Polarisation balance at a silica-to-water last surface: predict, then calculate

The surface and its rule

A meridional ray leaves a lens through a plane, uncoated surface perpendicular to the optical axis and enters the immersion liquid. Both media are transparent, isotropic and non-magnetic, and the ray is not totally reflected. The incidence angle in the silica is a and the refraction angle in the liquid is b; the indices are n₁ and n₂. The s field is perpendicular to the plane of incidence, the p field lies in it.

The Fresnel amplitudes for the transmitted electric field are

t_s = 2n₁ cos a / (n₁ cos a + n₂ cos b)
t_p = 2n₁ cos a / (n₂ cos a + n₁ cos b)

The factor that converts |t|² into transmitted power is the same for s and p, so it cancels in the ratio. Snell's law makes n₁ : n₂ equal to sin b : sin a. Hence

t_s/t_p = (sin a cos a + sin b cos b) / sin(a + b) = cos(a − b)
T_s/T_p = cos²(a − b)

For a meridional ray through a centred lens, all surfaces share one plane of incidence. The s and p parts therefore stay separate, and the ratios of successive surfaces multiply.

Define the s deficit D = 1 − T_s/T_p = sin²(b − a). A positive D means that s is transmitted less than p.

Pause: which quantity stays fixed as the ray crosses the plane surface?

It is A = n₁ sin a = n₂ sin b, the numerical aperture belonging to this ray. With c₁ = √(n₁² − A²) and c₂ = √(n₂² − A²), expanding sin(b − a) gives A(c₁ − c₂)/(n₁n₂). Since c₁² − c₂² = n₁² − n₂²,

D = A²(n₁² − n₂²)² / [n₁²n₂²(c₁ + c₂)²]

The starting point

The model takes assumed indices of 1.56 for silica and 1.44 for water, and a ray with A = 1.35. The angles are a = 59.9 ° and b = 69.6 °. The ratio T_s/T_p is 0.9716, so the s deficit is 2.84 %.

Change 1: a ray at lower aperture

A drops to 1.20, with both indices unchanged.

Pause: does the deficit rise or fall, and by at least what factor?

Reasoning: in the formula for D, the factor A² falls. At the same time c₁ and c₂ both grow, and their sum stands in the denominator. Both effects reduce D, so it must fall by more than the factor (1.35/1.20)² = 1.27.

Calculation: D becomes 1.15 %, a reduction by a factor of 2.47. The change in c₁ + c₂ supplies the part beyond the A² factor.

Change 2: a liquid closer to silica

Return to A = 1.35 and replace the water by a model liquid of assumed index 1.50. This halves the index mismatch δ = n₁ − n₂.

Pause: does halving the mismatch halve the deficit?

Reasoning: no. For small δ the formula reduces to

D ≈ δ²A² / [n₁²(n₁² − A²)]

The deficit is quadratic in δ, so the estimate is a fourfold reduction. The expression itself gives D ≈ 0.441 % for the new liquid.

Calculation: D is 0.544 %, smaller than for water by a factor of 5.22. The factor exceeds 4 because the refraction angle responds unevenly to the index: db/dn₂ = −A/(n₂c₂), whose magnitude decreases as n₂ rises. The first half of the index step therefore removes more of b − a than the second half would.

Change 3: a liquid beyond silica

Now choose a model liquid of assumed index 1.62. The mismatch has the same magnitude as in Change 2 but the opposite sign, and the ray bends towards the normal.

Pause: will s now be transmitted more than p?

Reasoning: no. The sign of b − a reverses, but D contains its square. The deficit stays positive, and the quadratic estimate is again 0.441 %. The uneven response of b makes |b − a| smaller than in Change 2, so the deficit should be smaller too.

Calculation: D is 0.369 %, compared with 0.544 % in Change 2. Raising the liquid index thus lowers the deficit to zero at n₂ = n₁ and then raises it again.

How closely does the quadratic estimate follow the deficit as the liquid index changes? The plot shows the full D and the estimate against n₂, with A = 1.35 and n₁ = 1.56 held fixed. Both curves fall to zero at n₂ = n₁, but the full D lies above the symmetric estimate for lower liquid indices and below it for higher ones.

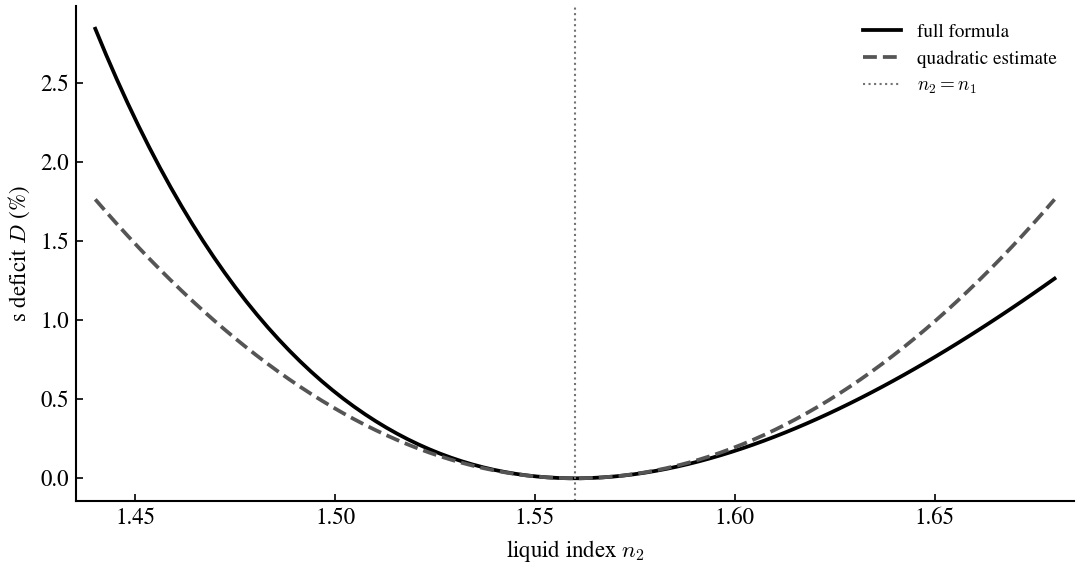

Change 4: a plate in the water

Restore the water and insert a plane plate of the model silica, parallel to the last surface, with water on both sides. Count the directly transmitted beam, without multiple reflections.

Pause: the ray enters the plate and leaves it again. Do the two new surfaces cancel each other's effect?

Reasoning: no. The angles run a → b → a → b, and cos² is unchanged when a and b are exchanged. Each of the three surfaces contributes the same ratio, so

T_s/T_p = (1 − D)³

The total deficit is 3D − 3D² + D³, slightly less than three times the original.

Calculation: the ratio falls to 0.9171, and the deficit rises from 2.84 % to 8.29 %, a factor of 2.92.